Ammonia pump-down of an oxidized steel manifold: response to changed conditions

System and premises

A model delivery manifold has an oxidized steel wall of area A = 0.5 m² and a gas volume V = 0.005 m³. Ammonia covers the wall and is pumped at the volume rate S = 0.01 m³ s⁻¹. Wall and gas share the temperature T = 300 K. The pressure p is uniform, S refers to gas at the wall temperature and does not depend on p, and no gas enters from outside.

N is the number of adsorbed molecules per area and N_m its saturation value. The adsorption energy falls linearly with coverage, from E₀ on the empty wall to E₀ − ΔE on the full one. The equilibrium pressure over the wall is then

p = p_c exp[−(E₀ − ΔE N/N_m)/kT],   (1)

with p_c taken as independent of temperature and coverage. Solved for N, this is the Temkin isotherm

N = N_m (kT/ΔE) ln(p/p₀),  p₀ = p_c exp(−E₀/kT),   (2)

which is used for 0 < N < N_m. The assumed parameters are N_m = 5 × 10¹⁸ m⁻², ΔE = 0.5 eV, E₀ = 0.95 eV and p_c = 10⁹ Pa. The numerical results below therefore belong to the model.

The pump-down law

The pump removes Sp/kT molecules per unit time. They come from the gas and from the wall:

(V/kT) dp/dt + A dN/dt = −Sp/kT.

In equilibrium with the gas, the wall obeys dN/dt = N_m (kT/ΔE)(1/p) dp/dt. Multiplication by kT gives

(V + B/p) dp/dt = −Sp,  B = A N_m (kT)²/ΔE.   (3)

B has the unit of pressure times volume. Division by p and integration from the initial pressure p_i yield

V ln(p_i/p) + B(1/p − 1/p_i) = Q,   (4)

where Q is the volume pumped so far, the time integral of S. Multiplied by p/B, this reads

pQ/B = 1 − p/p_i + (Vp/B) ln(p_i/p).

When the last two terms are small compared with 1, p = B/Q. For constant S this becomes

p = A N_m (kT)²/(S ΔE t).   (5)

The first condition, p ≪ p_i, removes the memory of the start. The second makes gas storage unimportant.

The reference run starts at p_i = 0.1 Pa and is read at t = 7200 s. Equation (5) gives p = 7.44 × 10⁻⁶ Pa. The numerical root of equation (4) is 7.44 × 10⁻⁶ Pa, which agrees to within 1 percent.

The question

How does the pressure at t = 7200 s respond to each of the following changes, made one at a time?

(a) The initial pressure is 1 Pa.
(b) The pumping speed is doubled, either from the start or from t = 3600 s onward.
(c) The energy spread ΔE has the assumed value 0.75 eV, with N_m and E₀ unchanged.
(d) The wall exchanges molecules slowly, with an assumed sticking probability s = 10⁻⁴.
(e) The whole run takes place at 330 K.
(f) The manifold is heated to 330 K at t = 3600 s and cooled back to 300 K at the moment of reading.

Prediction by reasoning

(a) A higher initial pressure means more molecules on the wall at the start. It also means a faster removal. In equation (4) the start enters through B/p_i and V ln(p_i/p), both small beside B/p at late times. The pressure should rise, but by a small fraction.

(b) Equation (4) contains the pumped volume Q and no separate time. Doubling S from the start doubles Q and halves the late pressure. Doubling it halfway through gives the first half a weight of 1 and the second half a weight of 2. Q grows by the factor 3/2, and the pressure falls to 2/3. The wall has to be emptied further before the pressure can follow the faster pump.

(c) A drop of the pressure by a factor e corresponds to a rise of the adsorption energy by kT. The wall releases N_m kT/ΔE molecules per area during this drop. A larger spread distributes the same N_m over a wider energy range, so fewer molecules have to leave per factor e. The pressure falls, in proportion to 1/ΔE.

(d) Slow exchange holds the gas below the equilibrium pressure of the wall. If the two pressures keep a constant ratio, their logarithms fall at the same rate. The wall then supplies the same number of molecules per factor e in gas pressure as before. The late pressure should keep its value.

(e) Heat raises the equilibrium pressure at fixed coverage exponentially, but coverage is not fixed here. The hot wall has lost more molecules before the reading. Two factors of T remain. One comes from the number N_m kT/ΔE released per factor e, the other from the pressure-volume product kT carried by each molecule. The pressure rises as T².

(f) At the moment of heating the coverage has had no time to adjust. The exponential response appears in full, and the pressure jumps up. Pumping at the raised pressure then removes molecules faster. After cooling, the wall holds fewer molecules than the unheated one at the same time, and the pressure lies below the reference.

The sign in (f) therefore depends on the moment of reading: above the reference just before cooling, below it just after.

Calculation

(a) The roots of equation (4) for the two initial pressures differ by 0.023 percent, with the higher pressure for the higher start. This includes the effect of gas storage.

(b) to (e), pressure relative to the reference run. The first number follows from p = B/Q, the second from the numerical roots of equation (4).

S doubled from the start: 1/2; 0.4999
S doubled from 3600 s onward: 2/3; 0.6665
ΔE = 0.75 eV: 0.6667; 0.6667
T = 330 K throughout: 1.210; 1.210

Each pair agrees to within 1 percent.

For (d), let P(N) be the equilibrium pressure of equation (1) at the actual coverage. The adsorbed layer is taken to be in internal equilibrium, and s is independent of coverage. Molecules of mass m strike unit area at the rate p/√(2πmkT), and the fraction s sticks. Detailed balance sets the desorption rate to sP/√(2πmkT). With gas storage left out, the net release equals the pumped flow:

sA(P − p)/√(2πmkT) = Sp/kT.

Hence

P = (1 + κ)p,  κ = (S/sA) √(2πm/kT).

The ratio P/p is constant, so d(ln P)/dt = d(ln p)/dt. The molecule balance of the wall becomes

(B/p) dp/dt = −Sp,

and its solution is

1/p = (1 + κ)/P_i + St/B,   (6)

where P_i is the equilibrium pressure of the initial coverage. Sticking changes the first term and leaves the second alone.

For m = 17.03 amu the result is κ = 1.31. At equal coverage the gas pressure is thus lower than the equilibrium pressure by the factor 2.31. With P_i = 0.1 Pa, the pressure at the time of reading is lowered by 0.0097 percent relative to the same equation with κ = 0. The late law thus survives a wall that is out of equilibrium with the gas, provided that s is constant and (1 + κ)/P_i is small beside St/B.

For (f), equation (1) gives at fixed coverage

kT ln(p/p_c) = −(E₀ − ΔE N/N_m) = constant.

A temperature step from T₁ to T₂, too short for pumping to remove molecules, therefore changes the pressure from p₁ to

p₂ = p_c (p₁/p_c)^(T₁/T₂).   (7)

Between steps, equation (4) without the storage term applies, with B taken at the current temperature and p_i replaced by the pressure just after the step.

Before heating: 1.49 × 10⁻⁵ Pa, from equation (5) at 3600 s
Just after heating: 2.69 × 10⁻⁴ Pa
Just before cooling: 1.69 × 10⁻⁵ Pa
Just after cooling: 7.07 × 10⁻⁷ Pa

At the peak, the ratio Vp/B of the storage term to the wall term in equation (3) is 0.21 percent, which justifies leaving out storage at this level of accuracy.

Heating multiplies the pressure by 18.1. Just before cooling, it is 2.27 times the reference value at the same time. This exceeds the factor 1.21 of change (e), because the hot wall has been pumped for half of the total time. If the memory of the jump had vanished completely, the factor would be 2(T₂/T₁)² = 2.42. The remaining term, the reciprocal of the jump pressure, keeps the actual factor below this limit.

Just after cooling, the pressure is lower than the reference by the factor 10.5. By equation (5), an unheated run would reach this pressure at t = 7.57 × 10⁴ s. From then on the cooled manifold obeys

1/p = 1/p_f + St′/B,

where p_f is the pressure just after cooling and t′ the time since then. The heating thus acts as an advance of the pump-down clock.

The hotter the manifold is made, the further the pressure rises above the unheated run while it is hot, and the further it falls below that run once it has cooled. The curves compare the pressures at equal times for heating from 300 K to T₂ at t = 3600 s and cooling back at 7200 s, together with the late pressure of a run held at T₂ throughout. The right edge is the case calculated above, and the jump just after heating is the largest response over the whole range.

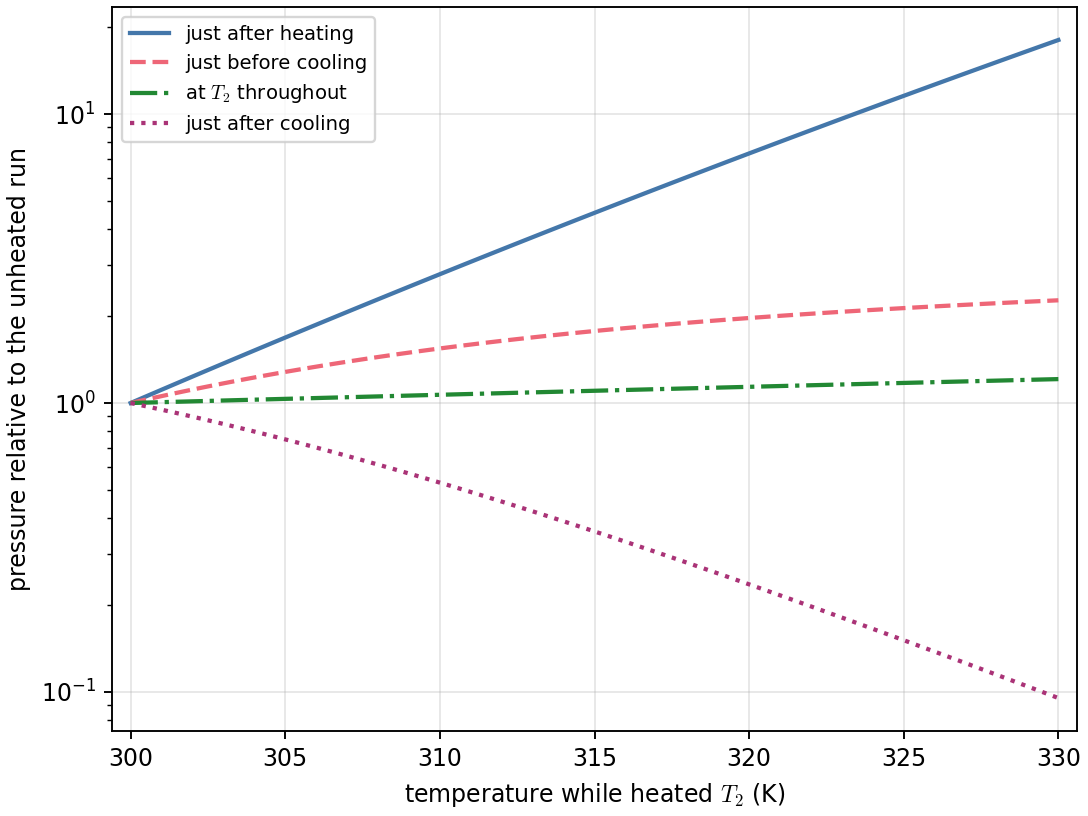

What determines the response

At late times the logarithmic sensitivities d(ln p)/d(ln X) at constant conditions are +1 for A and N_m, +2 for T, and −1 for S, ΔE and t. They are zero for p_i, E₀, p_c and s, none of which appears in equation (5). A change of S during the run acts through the pumped volume, while a temperature step acts first through equation (7) and then through the molecules removed at the new pressure.

All coverages in these calculations lie between 0 and N_m. The power law ends within the model when p reaches p₀, where the isotherm (2) assigns no further molecules to the wall. For the reference wall at 300 K this pressure is 1.10 × 10⁻⁷ Pa.